# Film thickness under a loaded soft sphere in elastic-emission machining

Dear colleague,

The slurry film under your polymer sphere obeys

$$h_c\propto R^{2/3}(\mu U)^{3/5}E^{-7/15}W^{-2/15}$$

when the film is thin compared with the Hertz indentation. The load enters through the contact radius, and the film is set in a narrow inlet at the front edge of the contact. Below I derive the exponents and the dimensional scale of the film. One pure number, called $H_0$, remains as the coefficient.

## Premises and conventions

1. A smooth sphere of radius $R$ is pressed with load $W$ on a smooth flat. Both solids are linearly elastic, respond quasistatically, and are deformed by normal pressure alone. The contact radius $a$ satisfies $a\ll R$.
2. The effective modulus $E$ is defined by
$$\frac1E=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$
3. The slurry is an incompressible Newtonian continuum of constant viscosity $\mu$, without slip or inertia. It floods the inlet, where its pressure far ahead of the contact is zero (ambient).
4. In the frame of the contact the surfaces move along $+x$ with speeds $u_1$ and $u_2$, and the flow is steady. The entrainment speed is $U=(u_1+u_2)/2$. For a sphere spinning with surface speed $V$ over a stationary workpiece, $U=V/2$.
5. The film thickness is much smaller than the indentation $\delta$.
6. The dimensionless inlet problem of Step 4 has a solution for one positive value of $H_0$.

## Step 1: the dry contact and its edge

Because the film is thin compared with $\delta$, the shape of the solids and the pressure are, at leading order and away from the edge, those of the dry Hertz contact:

$$p(r)=p_0\sqrt{1-\frac{r^2}{a^2}},\qquad p_0=\frac{2Ea}{\pi R},\qquad \delta=\frac{a^2}{R}.$$

The pressure must carry the load. Integrating it over the disc gives $W=\tfrac{2\pi}{3}p_0a^2$, hence

$$a=\left(\frac{3WR}{4E}\right)^{1/3}.$$

Let $s$ be the distance inward from the front edge, so $x=-a+s$ on the centre line. Then $1-x^2/a^2=2s/a-s^2/a^2$, and for $0<s\ll a$

$$p\simeq K\sqrt{s},\qquad K=p_0\sqrt{\frac2a}=\frac{2\sqrt2}{\pi}\,\frac{E\sqrt a}{R}.\tag{1}$$

Outside the contact, with $\rho=r/a>1$, Hertz's solution gives the surface displacement

$$u=\frac{a^2}{\pi R}\left[(2-\rho^2)\arcsin\frac1\rho+\sqrt{\rho^2-1}\right].$$

The dry gap is $g=r^2/(2R)-\delta+u$. Using $\arcsin(1/\rho)=\pi/2-\arccos(1/\rho)$,

$$g=\frac{a^2}{\pi R}\left[\sqrt{\rho^2-1}+(\rho^2-2)\arccos\frac1\rho\right].$$

Put $\rho=1/\cos\theta$. The bracket becomes $\tan\theta-\theta+\theta\tan^2\theta$, which tends to $\tfrac43\theta^3$ for small $\theta$. At a distance $\sigma=r-a\ll a$ outside the edge, $\theta^2\simeq2\sigma/a$, so

$$g\simeq\frac{8\sqrt2}{3\pi}\,\frac{\sqrt a}{R}\,\sigma^{3/2}=\frac{4K}{3E}\,\sigma^{3/2}.\tag{2}$$

Thus one coefficient, $K$, describes both the pressure just inside the edge and the gap just outside it.

## Step 2: flow through the inlet

Let the inlet have length $l\ll a$, a condition that Step 5 ties to premise 5. On this length the edge is straight up to corrections of order $l/a$, and the flow on the centre line is one-dimensional.

Across a gap $h$, the lubrication velocity profile is

$$v(z)=u_1+(u_2-u_1)\frac zh+\frac{1}{2\mu}\frac{dp}{ds}\,z(z-h).$$

Its integral from $0$ to $h$ is the flux per unit width,

$$q=Uh-\frac{h^3}{12\mu}\frac{dp}{ds}.$$

In steady flow $q$ is constant. Let $h_0$ be the thickness approached on the contact side of the inlet. There the pressure gradient falls as $s^{-1/2}$ by equation (1), so $q=Uh_0$. Therefore

$$\frac{dp}{ds}=12\mu U\,\frac{h-h_0}{h^3}.\tag{3}$$

The gap narrows toward the contact from values above $h_0$, and there equation (3) makes the pressure rise.

## Step 3: elasticity of the inlet

A point force $F$ opens the gap at distance $d$ by $F/(\pi Ed)$. Near the edge the pressure depends on $s$ alone, so I sum this response along a line of half-length $L$, with $l\ll L\ll a$:

$$\int_{-L}^{L}\frac{dy}{\sqrt{(s-t)^2+y^2}}=2\,\mathrm{arsinh}\frac{L}{|s-t|}\simeq2\ln\frac{2L}{|s-t|}.$$

Two derivatives with respect to $s$ remove $L$. One of them may be moved onto the pressure, which gives

$$\frac{d^2h}{ds^2}=-\frac{2}{\pi E}\,\mathrm{PV}\!\!\int_{-\infty}^{\infty}\frac{p'(t)}{s-t}\,dt.\tag{4}$$

Here PV denotes the principal value. The integration constants are fixed by $h\to h_0$ on the contact side.

Two terms have been left out: the undeformed curvature $1/R$, and the difference between the true distant pressure and its continuation $K\sqrt t$. Since $p'\propto t^{-1/2}$, the part of the integral beyond $t\sim a$ is of order $K/(E\sqrt a)$, which by equation (1) is of order $1/R$. The curvature in the inlet is of order $K/(E\sqrt l)$. Both omissions are therefore smaller by a factor of order $\sqrt{l/a}$.

Equation (4) must reproduce the dry edge. Insert $p=K\sqrt t$ for $t>0$ and zero otherwise, and substitute $t=v^2$.

- **Inside the contact**, $s=b^2>0$. The integral is
$$\frac K2\,\mathrm{PV}\!\!\int_0^\infty\frac{2\,dv}{b^2-v^2}=\frac{K}{2b}\left[\ln\left|\frac{b+v}{b-v}\right|\right]_0^\infty=0.$$
The curvature of the gap vanishes, as a closed contact requires.
- **Outside the contact**, $s=-\sigma<0$. The integral is
$$-\frac K2\int_0^\infty\frac{2\,dv}{\sigma+v^2}=-\frac{\pi K}{2\sqrt\sigma}.$$
Hence $h''=K/(E\sqrt\sigma)$. Two integrations from the closed edge give $h=\tfrac{4K}{3E}\sigma^{3/2}$, which is equation (2).

So the pressure condition $p\sim K\sqrt s$ already contains the matching to the outer gap, and no second coefficient enters.

## Step 4: removing all parameters from the inlet

Write $s=lS$, $p=p_*P$ and $h=h_*H$, and choose the three scales so that

$$p_*=K\sqrt l,\qquad h_*=\frac{p_*l}{E},\qquad \frac{p_*}{l}=\frac{12\mu U}{h_*^2}.\tag{5}$$

The first choice normalises the Hertz edge pressure, the second balances pressure against elastic opening, and the third balances pressure gradient against viscous drag. Equations (3) and (4) become

$$P'=\frac{H-H_0}{H^3},\qquad H''=-\frac2\pi\,\mathrm{PV}\!\!\int_{-\infty}^{\infty}\frac{P'(T)}{S-T}\,dT,$$

with $P\to0$ as $S\to-\infty$, and $P/\sqrt S\to1$ and $H\to H_0$ as $S\to+\infty$.

Load, speed, viscosity, modulus and radius have all disappeared. By premise 6 the problem fixes $H_0=h_0/h_*$, which is then a pure number. A shift of the origin of $S$ leaves the equations and limits unchanged, so an uncertainty of order $l$ in the position of the edge does not alter $H_0$.

The scales follow by elimination. The first two conditions in (5) give $h_*=Kl^{3/2}/E$. The third then reads $K^3l^{5/2}=12\mu UE^2$, so

$$l=\left(\frac{12\mu UE^2}{K^3}\right)^{2/5},\qquad h_*=(12\mu U)^{3/5}K^{-4/5}E^{1/5}.$$

Insert $K$ from equation (1):

$$h_*=\left(\frac{\pi}{2\sqrt2}\right)^{4/5}\left(\frac{12\mu U}{E}\right)^{3/5}R^{4/5}a^{-2/5}.\tag{6}$$

A wider contact has a steeper pressure rise at its edge, because $K\propto\sqrt a$ at fixed $E$ and $R$. This is why $a$ appears with a negative exponent.

Now insert the Hertz radius, $a^{-2/5}=(4/3)^{2/15}(WR/E)^{-2/15}$. The exponents combine as

- radius: $\tfrac45-\tfrac2{15}=\tfrac23$,
- modulus: $-\tfrac35+\tfrac2{15}=-\tfrac7{15}$,
- load: $-\tfrac2{15}$.

The result is

$$h_*=\kappa\,R^{2/3}(\mu U)^{3/5}E^{-7/15}W^{-2/15},\tag{7}$$

$$\kappa=12^{3/5}\left(\frac{\pi}{2\sqrt2}\right)^{4/5}\left(\frac43\right)^{2/15}.$$

Numerically, $\kappa$ = 5.02. An equivalent form shows that the dimensions are right:

$$\frac{h_*}{R}=\kappa\left(\frac{\mu U}{ER}\right)^{3/5}\left(\frac{W}{ER^2}\right)^{-2/15}.$$

## Step 5: what "thin film" means

From $h_*=Kl^{3/2}/E$ and equation (1),

$$\left(\frac la\right)^{3/2}=\frac{\pi}{2\sqrt2}\,\frac{h_*}{\delta}.\tag{8}$$

Thus $l\ll a$ and $h_*\ll\delta$ are the same condition. A narrow inlet is a consequence of premise 5, not a further premise.

The lubrication approximation also needs a small slope in the inlet. That slope is of order

$$\frac{h_*}{l}=\frac{K\sqrt l}{E}=\frac{2\sqrt2}{\pi}\,\frac{\sqrt{al}}{R},$$

which is small because $l\ll a\ll R$.

## Step 6: from the inlet to the centre

The inlet gives $h_0$ just inside the front edge, and you want the thickness $h_c$ at the centre. Conservation of slurry inside the contact reads

$$\frac{\partial}{\partial x}\left(Uh-\frac{h^3}{12\mu}\frac{\partial p}{\partial x}\right)=\frac{\partial}{\partial y}\left(\frac{h^3}{12\mu}\frac{\partial p}{\partial y}\right).$$

Integrate along $y=0$ from the inlet to the centre. The flux at the start is $Uh_0$. At the centre $\partial p/\partial x=0$, so the flux there is $Uh_c$. On the centre line $\partial p/\partial y=0$ by symmetry, and the Hertz pressure gives

$$\frac{\partial^2p}{\partial y^2}=-\frac{p_0}{a^2\sqrt{1-x^2/a^2}}.$$

Its integral from $x=-a$ to $0$ is $-\pi p_0/(2a)$. With $h\simeq h_0$ on the right-hand side, the fractional change caused by sideways leakage is

$$\frac{h_c-h_0}{h_0}\simeq-\frac\pi2\,\frac{h_0^2p_0}{12\mu Ua}=-\frac\pi2\,H_0^2\sqrt{\frac{l}{2a}}.$$

The last equality uses $h_*^2/(12\mu U)=\sqrt l/K$ from (5) and $p_0=K\sqrt{a/2}$ from (1). The change vanishes as $l/a\to0$. Therefore, at leading order,

$$\boxed{h_c=H_0\,\kappa\,R^{2/3}(\mu U)^{3/5}E^{-7/15}W^{-2/15}}\tag{9}$$

This is the stated scaling law.

The leakage correction found in Step 6 is of relative order $\sqrt{l/a}$. By equation (8) this is of order $(h_*/\delta)^{1/3}$. To halve this correction you must therefore reduce $h_*/\delta$ by a factor of 8.

## What the exponents imply for your experiment

Since $\delta=a^2/R\propto W^{2/3}$ and $h_*\propto W^{-2/15}$ at fixed $R$ and $E$,

$$\frac{h_*}{\delta}\propto W^{-4/5}.$$

Higher load therefore satisfies premise 5 better, as long as the other premises still hold. A stiffer sphere acts the other way: $\delta\propto E^{-2/3}$ and $h_*\propto E^{-7/15}$, so $h_*/\delta\propto E^{1/5}$ at fixed load.

The unknown coefficient cancels from the ratio of central films under two conditions within the premises. For two loads at otherwise fixed conditions,

$$\frac{h_c(W_2)}{h_c(W_1)}=\left(\frac{W_2}{W_1}\right)^{-2/15}.$$

One reading $h_{\rm read}$ of the central film within the premises also gives the coefficient at leading order, $H_0\simeq h_{\rm read}/h_*$.

## Numerical illustration: a stiff polymer sphere over a carbide flat at high load

Take a model of your arrangement: a polymer sphere with an assumed Young's modulus of 3 GPa and an assumed Poisson ratio of 0.4, over a flat that stands for silicon carbide, with an assumed modulus of 400 GPa and an assumed Poisson ratio of 0.2. The slurry has an assumed constant viscosity of 0.001 Pa s. The results belong to this model.

The sphere has a radius of 10 mm and carries 20 N. Its surface moves at 2 m/s over a stationary flat, so the entrainment speed is 1 m/s.

| Quantity | Value |
|---|---|
| Effective modulus $E$ | 3.54 GPa |
| Contact radius $a$ | 0.349 mm |
| Peak pressure $p_0$ | 78.6 MPa |
| Indentation $\delta$ | 12.2 μm |
| Inlet length $l$ | 13.8 μm |
| Film scale $h_*$ | 86.6 nm |
| Ratio $h_*/\delta$ | 0.00713 |
| Correction scale $\sqrt{l/a}$ | 0.199 |

The central film is $H_0$ times 86.6 nm. The film scale is less than one hundredth of the indentation, and the contact radius is less than one twentieth of the sphere radius.

Now raise the load to 40 N and leave everything else unchanged. The film scale becomes 79.0 nm, and equation (9) predicts a central film 0.912 times its former thickness, whatever the value of $H_0$. Over the same change the indentation grows by a factor of 1.59. The extra load thus goes mainly into a wider and deeper contact, while the film thins by 8.83 percent.

The plot below shows the indentation $\delta$ and the film scale $h_*$ against load, with the radius held at 10 mm, the effective modulus at 3.54 GPa, the viscosity at 0.001 Pa s and the entrainment speed at 1 m/s. The indentation climbs steadily while the film scale falls only slightly, so the two curves move apart and the thin-film premise is better satisfied at higher load.

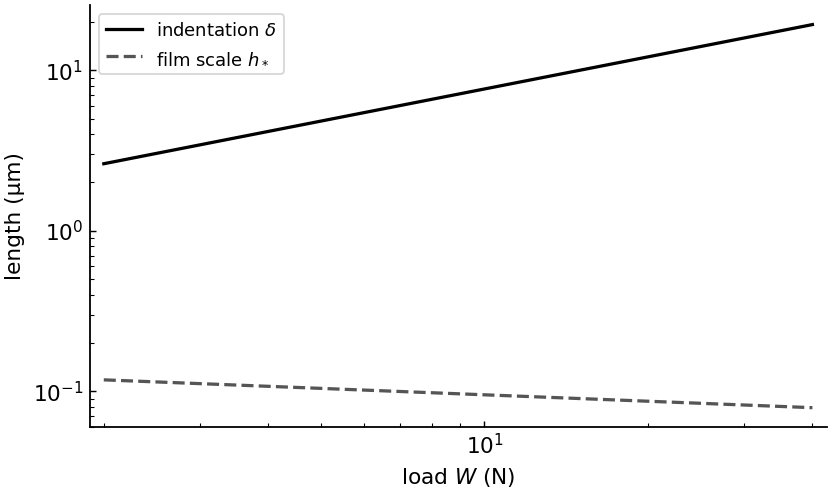

